# Carrier density and effective density of states with Landau and spin quantisation

**Conventions.** The field $B>0$ points along $z$, and $e>0$ is the elementary charge. The conduction band is isotropic and parabolic with mass $m^*$ and g-factor $g$. Energies are counted from the zero-field band edge $E_c$, and $\eta=(E_F-E_c)/kT$. The free-electron mass is $m_0$ and $\mu_B=e\hbar/2m_0$. Further,

$$\omega_c=\frac{eB}{m^*},\quad t=\frac{\hbar\omega_c}{kT},\quad z=\frac{g\mu_BB}{2kT},\quad \lambda=\frac{h}{\sqrt{2\pi m^*kT}},\quad N_c=\frac{2}{\lambda^3}.$$

Fermi–Dirac integrals carry the gamma function:

$$F_j(x)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{u^j\,du}{1+e^{u-x}},\qquad j>-1.$$

The sample is macroscopic, its edge states are left out, and the levels have no broadening.

## Problem 1. Levels and their degeneracy

Find the energies of a conduction electron in the field, and the number of states per unit area that share the same $N$, $s$ and $k_z$.

**Solution.** Take the vector potential $\mathbf A=(0,Bx,0)$. The electron has charge $-e$, so

$$H=\frac{p_x^2}{2m^*}+\frac{(p_y+eBx)^2}{2m^*}+\frac{p_z^2}{2m^*}+s\,g\mu_BB,\qquad s=\pm\tfrac12 .$$

$H$ commutes with $p_y$ and $p_z$. Insert plane waves with wave numbers $k_y$ and $k_z$. The second term becomes

$$\tfrac12 m^*\omega_c^2(x-x_0)^2,\qquad x_0=-\frac{\hbar k_y}{eB}.$$

This is a harmonic oscillator centred at $x_0$. Hence

$$E_{Ns}(k_z)=(N+\tfrac12)\hbar\omega_c+\frac{\hbar^2k_z^2}{2m^*}+s\,g\mu_BB,\qquad N=0,1,2,\dots$$

The energy does not depend on $k_y$, so the degeneracy is the number of allowed $k_y$. With periodic length $L_y$, neighbouring $k_y$ differ by $2\pi/L_y$, and neighbouring centres by $h/(eBL_y)$. A width $L_x$ holds $L_xL_y\,eB/h$ centres. The degeneracy per unit area is

$$\frac{eB}{h}.$$

Spin is not included in this count, because $s$ labels separate levels.

## Problem 2. Electrons in one magnetic subband

For fixed $N$ and $s$ the remaining motion is along $z$. Find the electron density in this subband.

**Solution.** Put $\varepsilon=(N+\frac12)t+2sz$, the bottom of the subband in units of $kT$. States along $z$ have density $dk_z/2\pi$ per unit length, so

$$n_{Ns}=\frac{eB}{h}\int_{-\infty}^{\infty}\frac{dk_z}{2\pi}\,\frac{1}{1+\exp\!\left(\hbar^2k_z^2/2m^*kT+\varepsilon-\eta\right)} .$$

Substitute $u=\hbar^2k_z^2/2m^*kT$. For $k_z>0$,

$$dk_z=\frac{\sqrt{2m^*kT}}{2\hbar}\,u^{-1/2}du .$$

The two signs of $k_z$ contribute equally:

$$\int_{-\infty}^{\infty}\frac{dk_z}{2\pi}(\dots)=\frac{\sqrt{2m^*kT}}{h}\int_0^\infty\frac{u^{-1/2}\,du}{1+e^{u+\varepsilon-\eta}} .$$

The last integral equals $\Gamma(\frac12)F_{-1/2}(\eta-\varepsilon)$, with $\Gamma(\frac12)=\sqrt\pi$. The factor in front of $F_{-1/2}$ is therefore $\sqrt{2\pi m^*kT}/h=1/\lambda$, and

$$n_{Ns}=\frac{eB}{h\lambda}\,F_{-1/2}(\eta-\varepsilon).$$

The index $-\frac12$ reflects the density of states of one-dimensional motion, which varies as the inverse square root of the energy above the subband bottom.

## Problem 3. The full density and its zero-field limit

Sum over the subbands. Express the prefactor by $N_c$, and show that the usual zero-field density follows as $B\to0$.

**Solution.** Summation gives

$$n=\frac{eB}{h\lambda}\sum_{N=0}^{\infty}\sum_{s=\pm1/2}F_{-1/2}\!\left[\eta-(N+\tfrac12)t-\frac{s\,g\mu_BB}{kT}\right].$$

For the prefactor, use $eB=tm^*kT/\hbar$ and $\lambda^2=h^2/(2\pi m^*kT)$:

$$\frac{eB}{h}=\frac{2\pi m^*kT}{h^2}\,t=\frac{t}{\lambda^2},\qquad\text{so}\qquad \frac{eB}{h\lambda}=\frac{t}{\lambda^3}=N_c\,\frac t2 .$$

Now let $B\to0$ at fixed $T$ and $\eta$. For each spin, the sum times $t$ samples the function $F_{-1/2}(\eta-v)$ at points $v$ spaced by $t$. The spin offset $z$ is proportional to $t$ and vanishes with it. The function is positive, decreasing in $v$ and integrable, so the sum tends to the integral

$$\int_0^\infty F_{-1/2}(\eta-v)\,dv=F_{1/2}(\eta).$$

This step uses $dF_{1/2}/d\eta=F_{-1/2}$ and $F_{1/2}(-\infty)=0$. Two spins cancel the factor $\frac12$, and

$$n\to N_cF_{1/2}(\eta).$$

## Problem 4. The nondegenerate limit

Let $E_F$ lie many $kT$ below the lowest subband. Find $N_c(B)$, defined by $n=N_c(B)\,e^{\eta}$.

**Solution.** For $x\to-\infty$ the integrand of $F_{-1/2}$ becomes $u^{-1/2}e^{x-u}$, so $F_{-1/2}(x)\to e^x$. The double sum then splits into two factors. The orbital factor is a geometric series:

$$\sum_{N=0}^\infty e^{-(N+1/2)t}=\frac{e^{-t/2}}{1-e^{-t}}=\frac{1}{2\sinh(t/2)} .$$

The spin factor is

$$\sum_{s=\pm1/2}e^{-2sz}=2\cosh z .$$

With the prefactor $N_ct/2$ from Problem 3,

$$N_c(B)=N_c\,\frac t2\,\frac{\cosh(g\mu_BB/2kT)}{\sinh(t/2)} .$$

The hyperbolic cosine is even, so the sign of $g$ drops out.

## Problem 5. Competition between orbit and spin

Write $R=N_c(B)/N_c$ and $\gamma=g m^*/2m_0$. Find $R$ for weak and for strong field.

**Solution.** The spin splitting is $g\mu_BB=\gamma\hbar\omega_c$, hence $z=\gamma t/2$ and

$$R=\frac t2\,\frac{\cosh(\gamma t/2)}{\sinh(t/2)} .$$

*Weak field.* The two factors expand as

$$\frac{t/2}{\sinh(t/2)}=1-\frac{t^2}{24}+O(t^4),\qquad \cosh\frac{\gamma t}{2}=1+\frac{\gamma^2t^2}{8}+O(t^4).$$

Their product is

$$R=1+\frac{t^2}{24}\,(3\gamma^2-1)+O(t^4).$$

The orbital factor can be written as

$$\frac{t/2}{\sinh(t/2)}=\frac{e^{-t/2}}{\frac1t\int_0^t e^{-v}\,dv} .$$

This is the Boltzmann factor at the middle of an energy interval $\hbar\omega_c$, divided by its average over the interval. The Boltzmann factor is convex in energy, so the ratio is below one and orbital quantisation lowers $R$. Spin splitting raises $R$ by the same convexity: the mean Boltzmann factor of two levels shifted equally up and down exceeds that of the unshifted level. To this order spin wins if $|\gamma|>1/\sqrt3$.

*Strong field.* For $t\to\infty$ at fixed $\gamma\ne0$, keep the growing exponential in each hyperbolic function:

$$R\simeq\frac t2\,\exp\!\left[-\frac{(1-|\gamma|)\,t}{2}\right].$$

The exponent is minus the height of the lowest subband above the zero-field edge, divided by $kT$. The factor $t/2$ is the prefactor of one subband from Problem 3. For $|\gamma|<1$ the exponential makes $R$ tend to zero.

Without spin splitting $R$ falls from the start, whereas for the largest $|\gamma|$ shown it first rises above its zero-field value and drops below it only in strong field. The figure plots $R$ against $t$, with $|\gamma|$ held fixed along each curve. At the boundary value $|\gamma|=1/\sqrt3$ the curve starts out flat and then falls.

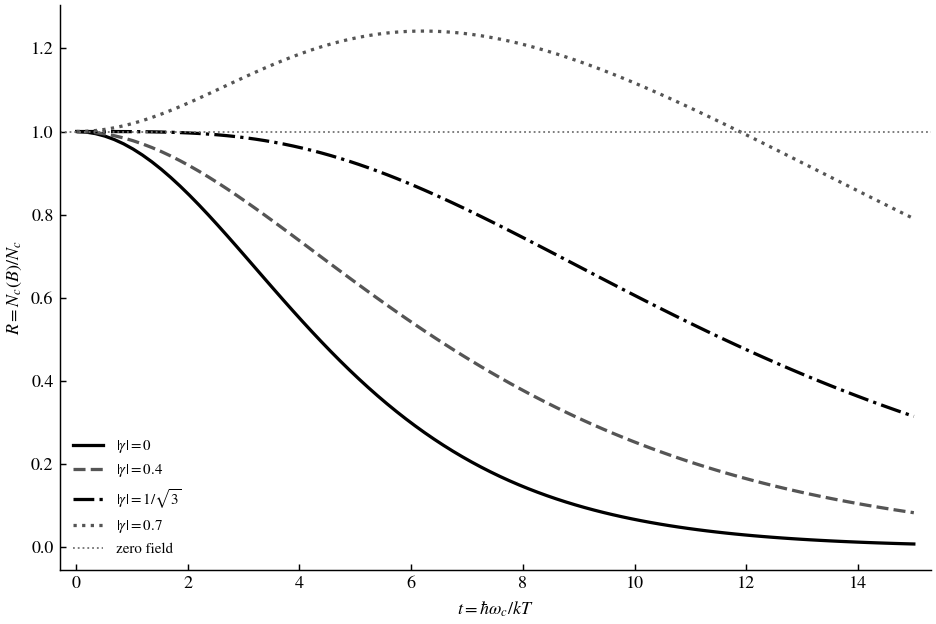

## Problem 6. Bounds on the Boltzmann result

Bound the error of the nondegenerate formula at given $\eta$. Then find a series for $n$ that keeps Fermi–Dirac statistics.

**Solution.** Put $w=e^{x-u}>0$. The occupation is $w/(1+w)$, and

$$\frac{w}{1+w}-(w-w^2)=\frac{w^3}{1+w}>0 .$$

So the occupation lies between $w-w^2$ and $w$. Multiply by $u^{-1/2}/\sqrt\pi$ and integrate over $u$:

$$e^x-\frac{e^{2x}}{\sqrt2}<F_{-1/2}(x)<e^x .$$

Let $w_0=\exp(\eta-t/2+|z|)$, which is $e^x$ for the lowest subband. Every other subband has $e^x\le w_0$. Summation gives

$$\left(1-\frac{w_0}{\sqrt2}\right)N_c(B)e^\eta<n<N_c(B)e^\eta .$$

The Boltzmann formula overestimates $n$, and the excess is below the fraction $w_0/\sqrt2$ of the Boltzmann value.

If $w_0<1$, expand the occupation in powers of $w$. Since $\int_0^\infty u^{-1/2}e^{-ju}du=\sqrt{\pi/j}$,

$$F_{-1/2}(x)=\sum_{j=1}^\infty\frac{(-1)^{j+1}}{\sqrt j}\,e^{jx},\qquad x<0 .$$

The sums over $N$, $s$ and $j$ converge absolutely and may be interchanged. For each $j$ the calculation of Problem 4 applies with $t\to jt$ and $z\to jz$:

$$n=N_c\,\frac t2\sum_{j=1}^\infty\frac{(-1)^{j+1}}{\sqrt j}\,e^{j\eta}\,\frac{\cosh(jz)}{\sinh(jt/2)} .$$

The term $j=1$ is the nondegenerate result.

## Problem 7. The intrinsic density in a field

Add an isotropic parabolic valence band with hole mass $m_h$, g-factor $g_h$ and zero-field gap $E_g$. The gap parameter does not depend on $B$. There are no charged dopants or defects. Find the intrinsic density with Boltzmann statistics for both carriers.

**Solution.** Count hole energies downward from the zero-field valence edge. Holes then have the same ladder as electrons, with

$$t_h=\frac{\hbar eB}{m_hkT},\qquad z_h=\frac{g_h\mu_BB}{2kT},\qquad \eta_h=-\eta-\frac{E_g}{kT}.$$

Problem 4 gives $p=N_v(B)e^{\eta_h}$, where

$$N_v(B)=N_vR_v,\qquad R_v=\frac{t_h}{2}\,\frac{\cosh z_h}{\sinh(t_h/2)},\qquad N_v=2\left(\frac{2\pi m_hkT}{h^2}\right)^{3/2}.$$

The product $np$ is free of $\eta$. Neutrality requires $n=p=n_i$, so

$$n_i(B)=\sqrt{N_c(B)N_v(B)}\;e^{-E_g/2kT},\qquad \frac{n_i(B)}{n_i(0)}=\sqrt{R\,R_v} .$$

The position of the Fermi level follows from $n=p$:

$$\eta=-\frac{E_g}{2kT}+\frac12\ln\frac{N_v(B)}{N_c(B)} .$$

A field that lowers $N_c(B)$ more than $N_v(B)$, in relative terms, moves $E_F$ up relative to the zero-field band edges.

## Problem 8. A model of intrinsic Hg$_{1-x}$Cd$_x$Te

Take $x=$ 0.2, a temperature of 150 K and a field of 5 T. The two-band model uses these assumed parameters: a gap of 0.11 eV, an electron mass of 0.008 $m_0$, a hole mass of 0.5 $m_0$, $|g|=$ 100 and $|g_h|=$ 2. Find $N_c(B)$ and the intrinsic density with Boltzmann statistics.

**Solution.** The thermal energy is 12.9 meV and the Landau spacing is 72.4 meV. The spin splitting is 28.9 meV. The steps for the conduction band are:

| Quantity | Value |
|---|---|
| $t$ | 5.60 |
| $z$, taken positive | 1.12 |
| $\gamma$, magnitude | 0.400 |
| orbital factor $(t/2)/\sinh(t/2)$ | 0.342 |
| spin factor $\cosh z$ | 1.69 |
| $R$ | 0.580 |
| $N_c$ | 6.35 × 10¹⁵ cm⁻³ |
| $N_c(B)$ | 3.68 × 10¹⁵ cm⁻³ |

The spin factor makes up for part of the orbital reduction, and $R$ stays below one.

In Boltzmann statistics the level $N=0$ holds the fraction $1-e^{-t}=$ 0.996 of the electrons. Within each Landau level, the lower spin state holds the fraction $1/(1+e^{-2|z|})=$ 0.904.

For the holes, $t_h=$ 0.0896 and $N_v=$ 3.14 × 10¹⁸ cm⁻³. The reduction $1-R_v$ is 8.4 × 10⁻⁵, so the field acts on $n_i$ mainly through the conduction band. The densities are

- without field: $n_i(0)=$ 2.00 × 10¹⁵ cm⁻³,
- with field: $n_i(B)=$ 1.52 × 10¹⁵ cm⁻³.

Their ratio is 0.761. At the Boltzmann Fermi level in the field, the bound $w_0/\sqrt2$ of Problem 6 is 0.055.

## Problem 9. The same model with Fermi–Dirac electrons

Repeat the calculation with the full electron sum of Problem 3. Keep Boltzmann statistics for the holes, and bound the error of that step.

**Solution.** Neutrality now reads

$$N_c\,\frac t2\sum_{N,s}F_{-1/2}\!\left[\eta-(N+\tfrac12)t-2sz\right]=N_vR_v\,e^{-\eta-E_g/kT} .$$

The left side rises with $\eta$ and the right side falls, so there is one root. The sum is taken over $N=0$ to $8$. By the geometric series of Problem 4, the omitted levels contribute less than the fraction $e^{-9t}=$ 1.3 × 10⁻²² of the Boltzmann density at the same $\eta$. At zero field the left side is replaced by $N_cF_{1/2}(\eta)$, and $R_v=1$.

| | without field | with field |
|---|---|---|
| $\eta$ | −1.10 | −0.857 |
| $n_i$, Fermi–Dirac electrons | 1.90 × 10¹⁵ cm⁻³ | 1.49 × 10¹⁵ cm⁻³ |
| $n_i$, Boltzmann electrons | 2.00 × 10¹⁵ cm⁻³ | 1.52 × 10¹⁵ cm⁻³ |

Fermi–Dirac statistics lowers the electron density at a given $\eta$. Neutrality therefore moves the root up, which lowers $p$ and with it $n_i$. In this model both densities fall below their Boltzmann values.

For the holes, Problem 6 applies with the hole parameters. At the root in the field, the Boltzmann excess is below the fraction

$$\frac{1}{\sqrt2}\exp\!\left(\eta_h-\frac{t_h}{2}+|z_h|\right),$$

which is 3.3 × 10⁻⁴. As $B\to0$ the bound becomes $e^{\eta_h}/\sqrt2$, which is 4.3 × 10⁻⁴ at the zero-field root.

The ratio of the densities with and without field is 0.783, against 0.761 from Boltzmann statistics. The model's intrinsic density thus falls in the field, and Fermi–Dirac statistics makes the relative fall smaller. The Fermi level rises relative to the zero-field conduction edge by 3.16 meV.